An electron in the central (Γ) conduction valley of a GaAs model starts from rest in a uniform field of 10 kV/cm and flies without collisions. With a constant effective mass $m$, its distance after time $t$ is simply $z_0=eFt^2/2m$, where $eF$ is the force. The model's band is not a parabola, however: energy $E$ and momentum $p$ obey $E(1+\alpha E)=p^2/2m$. The figure shows both flights at equal times. Each yellow box runs from the nonparabolic position to a point 10% farther.

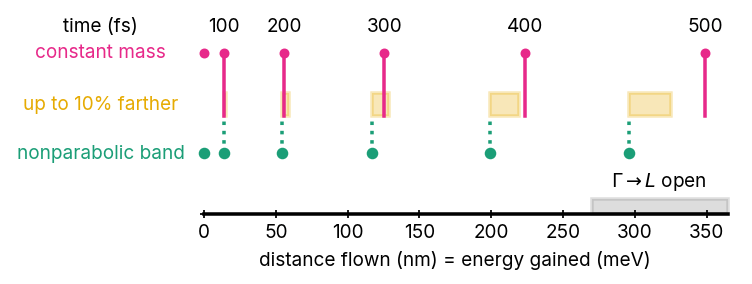

**Exercise**

You want to use $z_0$ and accept an overshoot of at most 10%.

1. Find $\alpha$ from the figure. Up to what energy, and up to what time, may you use $z_0$?
2. The grey bar marks energies at which a phonon can transfer the electron to the higher L valleys. How large is the overshoot when the electron first reaches them?
3. The field is halved. Which of your two limits in part 1 changes, and how?

**Solution**

**1.** The force alone fixes the momentum, $p=eFt$, so both electrons have the same $p$ at the same time. The constant-mass electron then has energy $E_0=p^2/2m=E(1+\alpha E)$. Energy gained is force times distance, so the distances have the same ratio as the energies:

$$\frac{z_0}{z}=\frac{E_0}{E}=1+\alpha E .$$

The relative overshoot is therefore $\alpha E$, with $E$ read on the teal row. The widest pair, at 500 fs, gives $\alpha$ most precisely. Its points lie near 349 and 296, so

$$\alpha E\approx\frac{349}{296}-1\approx0.179,\qquad \alpha\approx\frac{0.179}{0.296\ \text{eV}}\approx0.605\ \text{eV}^{-1}.$$

An overshoot of 10% means $E=0.1/\alpha\approx0.165$ eV. There $z_0\approx1.1\times165\approx182$ nm, and since $z_0\propto t^2$,

$$t\approx500\ \text{fs}\times\sqrt{182/349}\approx360\ \text{fs}.$$

Check this against the boxes: the limit must fall between the last magenta line that cuts its yellow box and the first that misses it.

**2.** Take the energy at the left edge of the grey bar and multiply by $\alpha$: the overshoot is about 16%. The 10% range ends well before transfer to L becomes possible.

**3.** The energy limit stays, because $0.1/\alpha$ contains no field. The time limit doubles to about 720 fs, because the same momentum $eFt$ takes twice as long to build up.

**The range to remember:** for a start from rest in this valley, constant mass gives the distance to within 10% up to about 0.165 eV, at any field. At 10 kV/cm, with scattering switched on, the first collision comes after 211 fs on average, so a typical first flight lies inside the range; the longest ones do not.